# Fluorine utilisation and the penalty of non-uniform film

A chamber clean must run until the thickest film has cleared. During that whole time fluorine atoms are also lost to the pump and to recombination. The fraction of supplied atoms that ends in film products therefore depends on the thickest film as well as on the amount of film. For a well-mixed chamber in quasi-steady balance, with the clean stopped exactly at the last clearing, this fraction is

$$U=\frac{1}{1+\dfrac{L}{kA_0}\,\dfrac{h_{\max}}{\bar h}} .$$

The derivation below obtains this result from an atom balance, and then works it out for a uniform SiO₂ film on a temperature-controlled chamber.

## Quantities and conventions

All fluorine amounts are counted as F atoms. "Supplied" means delivered as free atoms into the chamber by the source.

| Symbol | Meaning | Unit |
|---|---|---|
| $n(t)$ | number density of F atoms in the chamber | m⁻³ |
| $S(t)$ | supply rate of F atoms | s⁻¹ |
| $V$ | gas volume of the chamber | m³ |
| $L$ | loss coefficient: atoms are lost at the rate $Ln$ | m³/s |
| $k$ | uptake coefficient: film consumes $kn$ atoms per area and time | m/s |
| $\sigma$ | F atoms consumed per volume of film | m⁻³ |
| $A_0$ | initially coated area | m² |
| $A(t)$ | area still coated at time $t$ | m² |
| $h_{\max},\ \bar h$ | largest initial thickness, and mean initial thickness over $A_0$ | m |

For SiO₂ the reaction is taken as

$$\mathrm{SiO_2+4\,F\rightarrow SiF_4+O_2}.$$

With $N_f$ formula units per volume of film, it follows that $\sigma=4N_f$.

## Premises

1. **Well-mixed gas.** The density $n$ is the same everywhere in the chamber, including next to every surface.
2. **One uptake coefficient.** The film has one composition and its surface is held at one temperature. The coefficient $k$ is taken to depend on these two alone, so it is the same at all places and times.
3. **First-order losses with a constant coefficient.** The pump removes atoms at the rate $Q_p n$. Recombination on permanently film-free surfaces removes them at the rate $K_w n$. Hence $L=Q_p+K_w$. Surface laid bare during the clean is taken as inert, which keeps $L$ constant.
4. **No return.** Recombined fluorine leaves as F₂ without etching or splitting again. The SiF₄ leaves without redepositing.
5. **Thin film.** The thickness is small compared with the radius of curvature of the walls. A patch of area $dA$ and thickness $h$ then has the volume $h\,dA$.
6. **Endpoint.** The supply stops at the time $t_e$ at which the thickest film has just cleared.

The supply $S(t)$ may vary in time, as long as it lasts until the endpoint.

## Step 1: every coated patch loses the same depth

Consider a patch that still carries film. In the time $dt$ it consumes $kn\,dt$ atoms per area. Removing a depth $d\delta$ requires $\sigma\,d\delta$ atoms per area. Equating the two gives

$$\sigma\,d\delta = kn\,dt. \tag{1}$$

Neither $k$ nor $n$ depends on position, so $\delta$ is common to all patches that are still coated. Integration from the start gives

$$\delta(t)=\frac{k}{\sigma}\int_0^t n(t')\,dt'. \tag{2}$$

A patch of initial thickness $h_0$ clears when $\delta=h_0$. The last patch clears when $\delta(t_e)=h_{\max}$, and equation (2) then fixes the time integral of the density:

$$\int_0^{t_e} n\,dt=\frac{\sigma h_{\max}}{k}. \tag{3}$$

The thickest film alone sets this exposure. How much area carries that thickness does not enter.

## Step 2: atoms taken up by the film

The film takes up atoms at the rate $knA$. With equation (1) the time integral becomes an integral over depth:

$$N_{\rm film}=\int_0^{t_e}knA\,dt=\sigma\int_0^{h_{\max}}A(\delta)\,d\delta. \tag{4}$$

Here $A(\delta)$ is the area whose initial thickness exceeds $\delta$. To evaluate the integral, write the initial thickness of a patch as a sum over depth layers,

$$h_0=\int_0^{h_{\max}}\Theta(h_0-\delta)\,d\delta,$$

where the step function $\Theta$ is 1 for a positive argument and 0 for a negative one. Integrate both sides over the coated area and exchange the order of integration, which is allowed because the integrand is non-negative:

$$A_0\bar h=\int_{A_0}h_0\,dA=\int_0^{h_{\max}}\left[\int_{A_0}\Theta(h_0-\delta)\,dA\right]d\delta=\int_0^{h_{\max}}A(\delta)\,d\delta. \tag{5}$$

The inner integral adds up the area with $h_0>\delta$, which is $A(\delta)$. Equations (4) and (5) give

$$N_{\rm film}=\sigma A_0\bar h. \tag{6}$$

This is the film volume times the atoms needed per volume.

## Step 3: atoms lost

The loss rate is $Ln$ with constant $L$. Equation (3) gives its time integral directly:

$$N_{\rm loss}=L\int_0^{t_e}n\,dt=\frac{\sigma L h_{\max}}{k}. \tag{7}$$

The film uptake thus contains the mean thickness, and the loss contains the maximum thickness. This difference is the origin of the penalty.

## Step 4: the atom balance

The number of free atoms in the chamber is $Vn$. It changes through supply, loss and film uptake:

$$V\frac{dn}{dt}=S-Ln-knA. \tag{8}$$

Let the chamber contain no free F atoms at the start, $n(0)=0$. Integrating equation (8) to $t_e$ and inserting equations (6) and (7) gives the total supply

$$N_{\rm sup}=\int_0^{t_e}S\,dt=\sigma A_0\bar h+\frac{\sigma L h_{\max}}{k}+Vn(t_e). \tag{9}$$

The last term is the free fluorine that still fills the chamber when the supply stops.

## Step 5: the utilisation

The utilisation is $U=N_{\rm film}/N_{\rm sup}$. Dividing numerator and denominator by $\sigma A_0\bar h$ gives

$$U=\frac{1}{1+\lambda r+\varepsilon},\qquad \lambda=\frac{L}{kA_0},\quad r=\frac{h_{\max}}{\bar h},\quad \varepsilon=\frac{Vn(t_e)}{\sigma A_0\bar h}. \tag{10}$$

The quasi-steady premise sets the storage rate $V\,dn/dt$ in equation (8) to zero. The density then follows the supply and the coated area at each moment:

$$n=\frac{S}{L+kA}. \tag{11}$$

Integrating the balance without its storage rate removes the term $Vn(t_e)$ from equation (9), and hence $\varepsilon$ from equation (10). The result is

$$\boxed{U=\frac{1}{1+\lambda r}=\frac{1}{1+\dfrac{L}{kA_0}\dfrac{h_{\max}}{\bar h}}} \tag{12}$$

The number $\lambda$ compares the two sinks at the start of the clean: the loss rate $Ln$ divided by the film uptake $kA_0n$. The number $r$ describes the film. The time course of the supply has dropped out, and so has $\sigma$. Two films with the same $A_0$, $\bar h$ and $h_{\max}$ have the same utilisation, whatever their thickness maps look like in between.

## What non-uniformity costs

A mean cannot exceed the maximum, so $r\ge 1$. Equality holds for a uniform film. At fixed $\lambda$ the uniform film therefore has the highest utilisation,

$$U_1=\frac{1}{1+\lambda}. \tag{13}$$

Now compare a non-uniform film with a uniform one of the same area and volume. In quasi-steady balance the required supply is $N_{\rm sup}(r)=\sigma A_0\bar h(1+\lambda r)$, so that

$$\frac{N_{\rm sup}(r)}{N_{\rm sup}(1)}=\frac{1+\lambda r}{1+\lambda}=1+\frac{\lambda}{1+\lambda}(r-1)=1+(1-U_1)(r-1). \tag{14}$$

The last step uses $1-U_1=\lambda/(1+\lambda)$. The relative extra supply is the excess of the thickness ratio over 1, weighted with the fraction that the uniform clean already loses. Two limits follow:

- For $\lambda\to0$ the extra supply vanishes, because no atoms are lost while the last patches clear.
- For $\lambda\to\infty$ the supply grows in proportion to $r$, because the total exposure sets the consumption.

How strong must the losses be before non-uniformity becomes costly? The plot shows the supply from equation (14), relative to that of a uniform film of the same area and volume, against $\lambda$ for three fixed thickness ratios $r$. Each curve rises from near 1 at small $\lambda$ towards $r$ at large $\lambda$, and at $\lambda=1$ it has covered half of that rise.

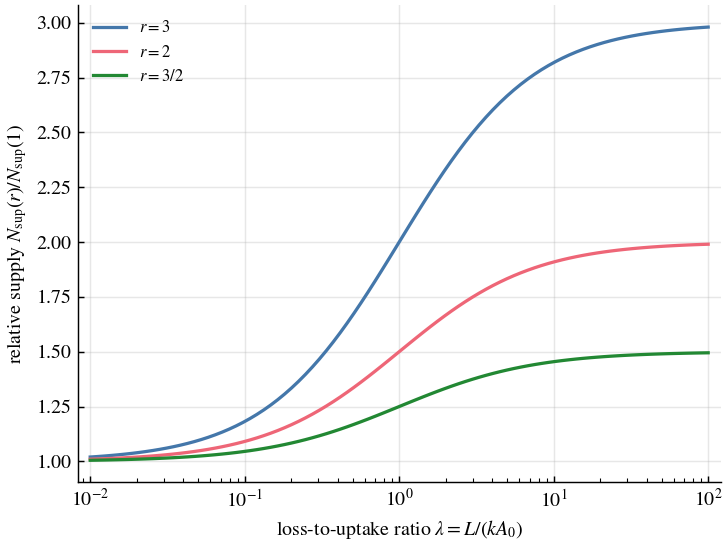

The same penalty can be seen in time. From equation (11), the fraction of the supply that the film takes up at a given moment is

$$u=\frac{knA}{S}=\frac{kA}{L+kA}. \tag{15}$$

This fraction increases with $A$. As patches clear, $A$ shrinks and $u$ falls. A uniform film keeps $A=A_0$ until the endpoint, so its $u$ stays at $U_1$ throughout.

At constant supply the duration is $t_e=N_{\rm sup}/S$. Equation (14) then gives the ratio of clean times as well.

## A wedge-shaped film followed in time

The result can be confirmed by solving the clean in time for one non-uniform film. Let the thickness rise linearly over the coated area from zero to $h_{\max}$. Then $\bar h=h_{\max}/2$ and $r=2$, and equation (12) predicts $U=1/(1+2\lambda)$.

With $y=\delta/h_{\max}$, the area still coated is $A=A_0(1-y)$. Let $S$ be constant and define the scaled time $s=St/(\sigma A_0h_{\max})$. Equations (1) and (11) give

$$\frac{dy}{ds}=\frac{1}{\lambda+1-y}.$$

Separating variables with $y(0)=0$ gives

$$(1+\lambda)y-\frac{y^2}{2}=s,\qquad y=1+\lambda-\sqrt{(1+\lambda)^2-2s}.$$

The negative sign of the root satisfies the initial condition. The endpoint $y=1$ is reached at $s_e=\lambda+\tfrac12$. The momentary utilisation from equation (15) is

$$u=\frac{1-y}{\lambda+1-y}=1-\frac{\lambda}{w},\qquad w=\sqrt{(1+\lambda)^2-2s}.$$

Since $ds=-w\,dw$, and $w$ runs from $1+\lambda$ down to $\lambda$, the integral of $1/w$ over $s$ equals 1. The average over the clean is therefore

$$U=\frac{1}{s_e}\int_0^{s_e}u\,ds=\frac{s_e-\lambda}{s_e}=\frac{1/2}{\lambda+1/2}=\frac{1}{1+2\lambda},$$

in agreement with equation (12).

## Numerical illustration: uniform SiO₂ on a temperature-controlled chamber

A model chamber has its coated surfaces held at one temperature. They carry a uniform SiO₂ film of thickness 2000 nm on an area of 0.8 m². The source delivers 2 × 10²¹ F atoms per second, the pump draws 0.05 m³/s from the chamber, and the gas volume is 0.05 m³.

Three parameters are assumed:

- an uptake coefficient $k$ of 0.15 m/s at the controlled temperature;
- a recombination coefficient $K_w$ of 0.04 m³/s;
- a film density $N_f$ of 2 × 10²² formula units per cm³.

The results below are those of this model.

**Utilisation.** The loss coefficient is $L=Q_p+K_w=$ 0.0900 m³/s, and the initial film uptake coefficient is $kA_0=$ 0.120 m³/s. Their ratio is $\lambda=$ 0.750. The film is uniform, so $r=1$ and equation (13) gives

$U_1=$ 0.571.

**Supply and time.** The film takes up $\sigma A_0\bar h=$ 1.28 × 10²³ F atoms. Dividing by $U_1$ gives a required supply of 2.24 × 10²³ atoms, which takes 112 s. As a cross-check, equation (11) gives a density of 9.52 × 10²¹ m⁻³. The etch rate $kn/\sigma$ is then 17.9 nm/s, and the film thickness divided by this rate gives the same time.

**Filling of the chamber.** For the uniform film, equation (8) with $n(0)=0$ has the solution

$$n(t)=\frac{S}{L+kA_0}\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{V}{L+kA_0}.$$

Here $\tau$ is 0.238 s. Inserting this density into equation (3) gives the condition for the endpoint,

$$\frac{S}{L+kA_0}\left[t_e-\tau\left(1-e^{-t_e/\tau}\right)\right]=\frac{\sigma\bar h}{k}.$$

Its numerical solution gives a utilisation $\sigma A_0\bar h/(St_e)$ of 0.5702, against 0.5714 from the quasi-steady formula.

**The penalty.** Now let the same oxide volume lie on the same area unevenly: half the area carries 3000 nm and the other half 1000 nm. The mean thickness is unchanged, and $r=$ 1.50. Equation (12) gives a utilisation of 0.471. The required supply and the clean time both rise by 21.4 %, and the quasi-steady clean now lasts 136 s. For the same mass of oxide removed, the uneven film sends 4.80 × 10²² more F atoms to the exhaust, as free atoms or as F₂.